## Question

A function $F(\mathbf n)$ of the unit vector $\mathbf n=(x,y,z)$ is unchanged when the components are permuted or change sign, the axes being the cube axes. Its angular average is $\langle F\rangle=\frac{1}{4\pi}\int F\,d\Omega$.

1. Find the weights of $F[100]$, $F[110]$ and $F[111]$ that give $\langle F\rangle$ correctly for all harmonics below $l=8$.
2. Find what remains if $[110]$ is used alone.
3. Apply the rule to the density-of-states mass of heavy holes in a model of silicon.

**Premises.** $F$ is continuous, and its expansion in spherical harmonics converges at the three directions and may be averaged term by term. $F[110]$ means $F$ at $(1,1,0)/\sqrt2$, and likewise for the others.

## Solution 1: the weights

**Step 1. The invariants.** On the unit sphere, polynomials of degree at most $L$ are the sums of spherical harmonics with $l\le L$. Averaging over the cubic operations keeps each $l$ separate, so the cubic harmonics can be found among the invariant polynomials.

An invariant polynomial is even in each component and symmetric in $x^2,y^2,z^2$. By the fundamental theorem of symmetric polynomials it is a polynomial in $x^2+y^2+z^2=1$ and

$$s=x^2y^2+y^2z^2+z^2x^2,\qquad t=x^2y^2z^2 .$$

Here $s$ has degree 4 and $t$ degree 6. Up to degree 7 the invariants are therefore the combinations of $1,s,t$. They supply one harmonic each at $l=0,4,6$ and none at the other $l<8$. Degree 8 adds $s^2$.

**Step 2. The moments.** Let three independent Gaussian variables have zero mean and unit variance. Their radius and direction are independent. The moment of order $2a$ of one variable is $(2a-1)!!$, and that of order $2p$ of the radius is $(2p+1)!!$. Dividing out the radius gives, with $p=a+b+c$ and $(-1)!!=1$,

$$\langle x^{2a}y^{2b}z^{2c}\rangle=\frac{(2a-1)!!\,(2b-1)!!\,(2c-1)!!}{(2p+1)!!}.$$

Hence $\langle x^2y^2\rangle=1/15$, and

$$\langle s\rangle=\frac15,\qquad \langle t\rangle=\frac1{105}.$$

**Step 3. The equations.** The values at the three directions are

| | [100] | [110] | [111] |
|---|---|---|---|
| $s$ | 0 | 1/4 | 1/3 |
| $t$ | 0 | 0 | 1/27 |

Let the rule be $R[F]=w_1F[100]+w_2F[110]+w_3F[111]$. Requiring $R=\langle\ \rangle$ for $1$, $s$ and $t$ gives

$$w_1+w_2+w_3=1,\qquad \frac{w_2}{4}+\frac{w_3}{3}=\frac15,\qquad \frac{w_3}{27}=\frac1{105}.$$

The last equation gives $w_3=9/35$. The second then gives $w_2=4\left(\frac15-\frac3{35}\right)=16/35$, and the first gives $w_1=10/35$. Thus

$$\boxed{\langle F\rangle\simeq R[F]=\frac{10F[100]+16F[110]+9F[111]}{35}}$$

This is the Houston rule.

**Step 4. The first error.** From $s^2=x^4y^4+y^4z^4+z^4x^4+2t$ and the moment formula,

$$\langle s^2\rangle=3\cdot\frac1{105}+\frac2{105}=\frac1{21},\qquad R[s^2]=\frac{16/16+9/9}{35}=\frac2{35}.$$

The difference is $R[s^2]-\langle s^2\rangle=1/105$. The parts of $s^2$ with $l\le6$ are treated correctly, so this difference comes from its $l=8$ part. The $l=8$ harmonic is therefore not cancelled, and the error of the rule starts at $l=8$.

## Solution 2: one direction alone

The $l=4$ harmonic is the combination of $1$ and $s$ with zero average. Scaled to 1 at $[100]$ it is

$$K_4=1-5s .$$

The $l=6$ harmonic has the form $K_6=1+\beta s+\kappa t$ and is orthogonal to both $1$ and $s$. With $\langle st\rangle=3\langle x^4y^4z^2\rangle=1/385$ the two conditions are

$$1+\frac{\beta}{5}+\frac{\kappa}{105}=0,\qquad \frac15+\frac{\beta}{21}+\frac{\kappa}{385}=0 .$$

Five times the second minus the first gives $\frac{4}{105}\beta+\frac{4}{1155}\kappa=0$, so $\beta=-\kappa/11$. The first condition then gives $\kappa=231/2$ and $\beta=-21/2$.

| | [100] | [110] | [111] |
|---|---|---|---|
| $K_4$ | 1 | −1/4 | −2/3 |
| $K_6$ | 1 | −13/8 | 16/9 |

The weights cancel both rows: $10-4-6=0$ and $10-26+16=0$.

Write $F=f_0+f_4K_4+f_6K_6+\dots$, where $f_0=\langle F\rangle$. Then

$$F[110]=\langle F\rangle-\frac14f_4-\frac{13}{8}f_6+\dots$$

The direction $[110]$ alone leaves $-1/4$ of the $[100]$ value of the $l=4$ harmonic, and it also leaves an $l=6$ term.

## Solution 3: heavy holes in a model of silicon

**Step 1. The directional mass.** Hole energy $E>0$ is counted downward from the valence-band edge, and $m_0$ is the free-electron mass. $E$ is taken to be small against the spin–orbit splitting, 0.044 eV in silicon (300 K, compiled by the Ioffe Institute NSM archive), and the split-off band is dropped. The quartet with angular momentum $3/2$ then has the Luttinger Hamiltonian $H=\frac{\hbar^2k^2}{2m_0}(\gamma_1+Q)$, where

$$Q=-2\gamma_2\sum_i n_i^2\left(J_i^2-\tfrac54\right)-2\gamma_3\sum_{i<j}n_in_j(J_iJ_j+J_jJ_i).$$

Define the five matrices

$$G_{ij}=\frac{J_iJ_j+J_jJ_i}{\sqrt3}\ (i<j),\qquad G_4=\frac{J_x^2-J_y^2}{\sqrt3},\qquad G_5=J_z^2-\tfrac54 .$$

Multiplying out the $4\times4$ matrices shows that each squares to the unit matrix and that different ones anticommute. Since $J_x^2+J_y^2+J_z^2=15/4$,

$$Q=-2\gamma_2\left[\left(z^2-\frac{x^2+y^2}{2}\right)G_5+\frac{\sqrt3}{2}(x^2-y^2)G_4\right]-2\sqrt3\,\gamma_3\sum_{i<j}n_in_jG_{ij}.$$

In $Q^2$ the cross terms vanish. The squares of the two $\gamma_2$ coefficients in the bracket add up to $x^4+y^4+z^4-s=1-3s$, so

$$Q^2=4\left[\gamma_2^2(1-3s)+3\gamma_3^2s\right].$$

$Q$ has zero trace, so each sign of the root occurs twice. The heavy holes have the lower energy at given $k$:

$$E=\frac{\hbar^2k^2}{2m(\mathbf n)},\qquad \frac{m_0}{m(\mathbf n)}=\gamma_1-2\sqrt{\gamma_2^2(1-3s)+3\gamma_3^2s}.$$

This depends on direction through $s$ alone, so it has the required cubic symmetry.

**Step 2. The quantity to average.** For one of the two degenerate heavy-hole bands, the number of states per volume below $E$ is

$$N(E)=\frac1{(2\pi)^3}\int\frac{k(\mathbf n)^3}{3}\,d\Omega,\qquad k(\mathbf n)=\frac{\sqrt{2m(\mathbf n)E}}{\hbar}.$$

An isotropic band of mass $m_d$ has the same $N(E)$ if

$$m_d^{3/2}=\langle m^{3/2}\rangle .$$

The rule is therefore applied to $F=(m/m_0)^{3/2}$, and the power $2/3$ is taken afterwards.

**Step 3. The numbers.** The band parameters are assumed, round values of a silicon-like model: $\gamma_1=$ 4.3, $\gamma_2=$ 0.3, $\gamma_3=$ 1.4. Inserting $s=0,\ 1/4,\ 1/3$ gives the inverse masses $\gamma_1-2\gamma_2$, $\gamma_1-\sqrt{\gamma_2^2+3\gamma_3^2}$ and $\gamma_1-2\gamma_3$.

| Direction | $m/m_0$ | $F=(m/m_0)^{3/2}$ |
|---|---|---|
| [100] | 0.270 | 0.141 |
| [110] | 0.539 | 0.395 |
| [111] | 0.667 | 0.544 |

The rule gives $R[F]=$ 0.361, hence

$$m_d=m_0\,R[F]^{2/3},$$

which is **0.507 $m_0$**.

**Step 4. Check by integration.** With $x=\sqrt{1-z^2}\cos\varphi$ and $y=\sqrt{1-z^2}\sin\varphi$, symmetry reduces the average to

$$\langle F\rangle=\frac4\pi\int_0^1dz\int_0^{\pi/4}d\varphi\,F .$$

Numerical integration gives $\langle F\rangle=$ 0.345 and a mass of 0.492 $m_0$. The mass from the three-direction rule differs from this by 3.1 %. By Solution 1, the difference between $R[F]$ and $\langle F\rangle$ comes entirely from harmonics with $l\ge8$.

Using $[110]$ alone would give 0.539 $m_0$, a difference of 9.5 %. For this model the three-direction rule is the closer of the two.

The density-of-states mass in units of $m_0$, from the integration, from the three-direction rule and from $[110]$ alone, is plotted against $\gamma_3$, with $\gamma_1=$ 4.3 and $\gamma_2=$ 0.3 held fixed. The three curves start together at $\gamma_3=\gamma_2$, where the mass is isotropic. Toward the largest $\gamma_3$ shown, both approximations rise above the integrated mass, $[110]$ alone by more than the rule.

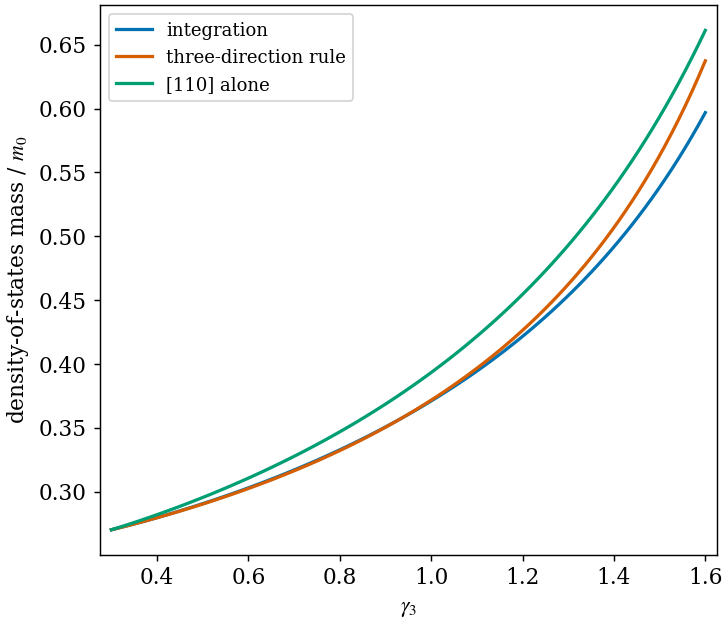

